# Which parameter controls the switching time in a thin ferroelectric film?

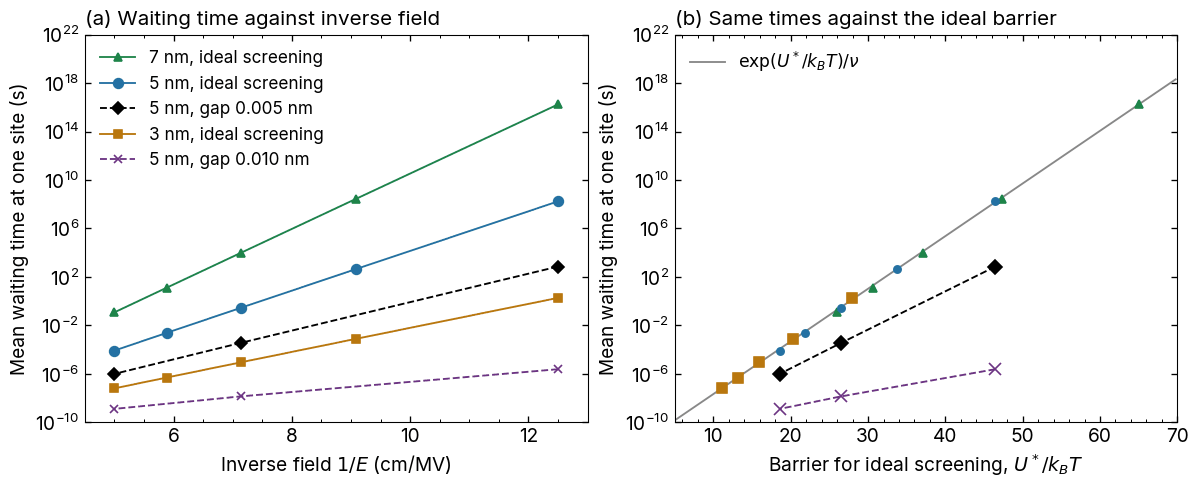

**Question:** I'm modelling field-driven switching in a film a few nanometres thick. I can refine the rate prefactor, pin down the thickness, or treat the electrodes properly. Can this figure tell me which to do first?

**Reply:** Yes: electrodes first. Second comes either the thickness or the attachment rate in the prefactor, depending on how well you know each; the rest of the prefactor can wait. Use panel (b) and convert vertical distances into energy. One decade in time is worth $\ln 10 \approx 2.3\,k_BT$, or about 0.06 eV at the 300 K used here.

**Prefactor.** The grey line contains only the barrier $U^*$ and a fixed attachment rate $\nu$. The solid-line data from panel (a) also include a prefactor that depends on field and thickness, yet they hug the grey line. Their scatter is less than a quarter of a decade, so that correction is worth under $0.6\,k_BT$. The value of $\nu$ is a separate guess: a tenfold error moves every point by one decade.

**Thickness.** The reversed nucleus spans the film, so its ideal barrier is proportional to thickness. For 5 nm at the weakest field, $U^*\approx46\,k_BT$. A 10% thickness error therefore costs about $4.6\,k_BT$, or two decades. At the strongest field it costs slightly less than one. A tenfold error in $\nu$ thus matches a thickness error of about 5% at the weakest field and 12% at the strongest. Compare your own uncertainties with those pairs to choose the second job.

**Electrodes.** The "gap" is a vacuum spacing that represents imperfect screening. At the right-hand end of the purple line, count the decades from the cross up to the blue circle at the same $U^*$. Multiply by 2.3 and you should get roughly $32\,k_BT$, or 0.8 eV. The same count at the left-hand cross gives about $11\,k_BT$; to match even that, $\nu$ would have to be wrong by nearly five decades. The loss in energy shrinks as the field rises, but it remains around two thirds of the ideal barrier. You therefore can't absorb screening into one constant correction to the time.

Now repeat the count for the black diamonds. Doubling the gap more than doubles the barrier loss.

Panel (a) puts this on a thickness scale. Compare each dashed line with the orange one, which shows what thinning the film from 5 to 3 nm does under ideal screening. One gap does less damage than removing those 2 nm; the other does more. The two gaps differ by only 0.005 nm.

All this covers 0.08–0.20 MV/cm in a nucleation model with rough barium titanate parameters. The dashed lines assume fixed polarization and wall energy, and a background permittivity of 6. With bulk Landau coefficients, a uniformly polarized 5 nm film would not survive either gap, so use those lines to judge sensitivity, not to predict a device's switching time. For your model, that makes the first job a check that the starting polarization is stable with your electrodes. Only then is a more precise waiting time worth calculating.